# Channel heating from the curvature of an Arrhenius plot

A trap in a working transistor emits at the channel temperature, but the experimenter usually knows only the temperature of the chuck. The figure shows calculated emission rates for three model transistors, each with a single trap level, a constant prefactor and a fixed temperature rise $\Delta$ of the channel above the chuck. The rise in each device can be recovered from the rates and chuck temperatures alone.

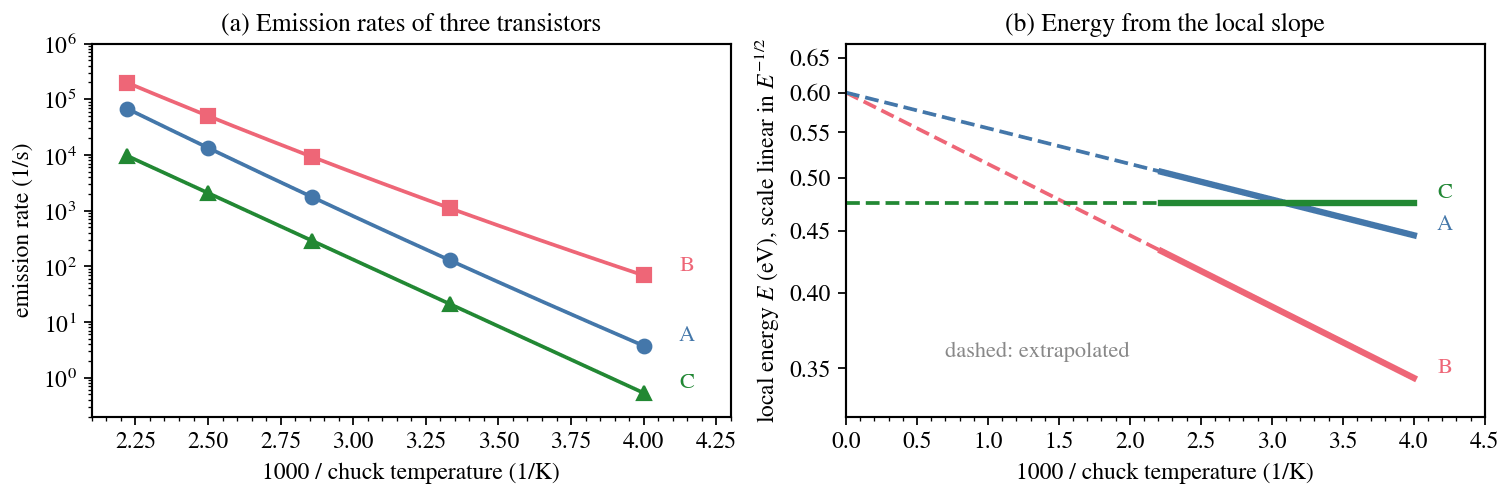

## The line hidden in the curve

Let $x = 1/T_c$, with $T_c$ the chuck temperature, $E$ the true emission energy, $\nu$ the prefactor and $k$ the Boltzmann constant. The trap sits at $T_c+\Delta$, so the emission rate $e$ obeys

$$\ln e = \ln\nu - \frac{E}{k}\,\frac{x}{1+\Delta x}.$$

The energy taken from the local slope is therefore

$$E_\text{loc} = -k\,\frac{d\ln e}{dx} = \frac{E}{(1+\Delta x)^2},$$

and hence

$$E_\text{loc}^{-1/2} = E^{-1/2}\,(1+\Delta x).$$

On a scale linear in $E_\text{loc}^{-1/2}$, a constant rise gives a straight line. Its intercept at $x=0$ yields $E$; its slope divided by its intercept, both in $E_\text{loc}^{-1/2}$, is $\Delta$. ∎

## Reading the three devices

In panel (b), A and B run back to the same point on the left axis: one trap energy, two amounts of heating. C is level, so its rise is zero and its energy, about 0.475 eV, is the true one.

C also serves as a ruler. Wherever a line starting from the common intercept meets it,

$$\Delta x = \sqrt{\frac{0.60}{0.475}} - 1 = 0.124.$$

Line A meets C at $x \approx 3.1\times10^{-3}\ \mathrm{K^{-1}}$, which gives $\Delta_A \approx 40$ K. For B, find the crossing on its dashed part and divide 0.124 by that abscissa. The solid part offers a check: at its cold end, $T_c = 250$ K, B reads about 0.34 eV, so

$$\Delta_B \approx 250\ \mathrm{K}\left(\sqrt{\frac{0.60}{0.34}}-1\right) \approx 82\ \mathrm{K},$$

which should match your value to within the reading error.

Where A crosses C, the two curves in panel (a) have equal slopes. A measurement confined to that neighbourhood would assign both devices the same trap energy; only the change of slope separates a heated deep trap from an unheated shallower one. That change is small: for A, the rate at a 325 K chuck lies just 1.1 % below the straight line joining 300 K and 350 K. The method therefore needs a wide temperature range and precise rates.

If the prefactor grows as the square of the trap temperature, take the local slope from $\ln(e/T_c^2)$ instead. Otherwise the prefactor adds $2kT_c$ to the local energy of an unheated trap, and C would slope as if heated by about 20 K. The method also needs a steady $\Delta$, since a rise that varies with chuck temperature, or tunnelling through the barrier, changes the local slope too.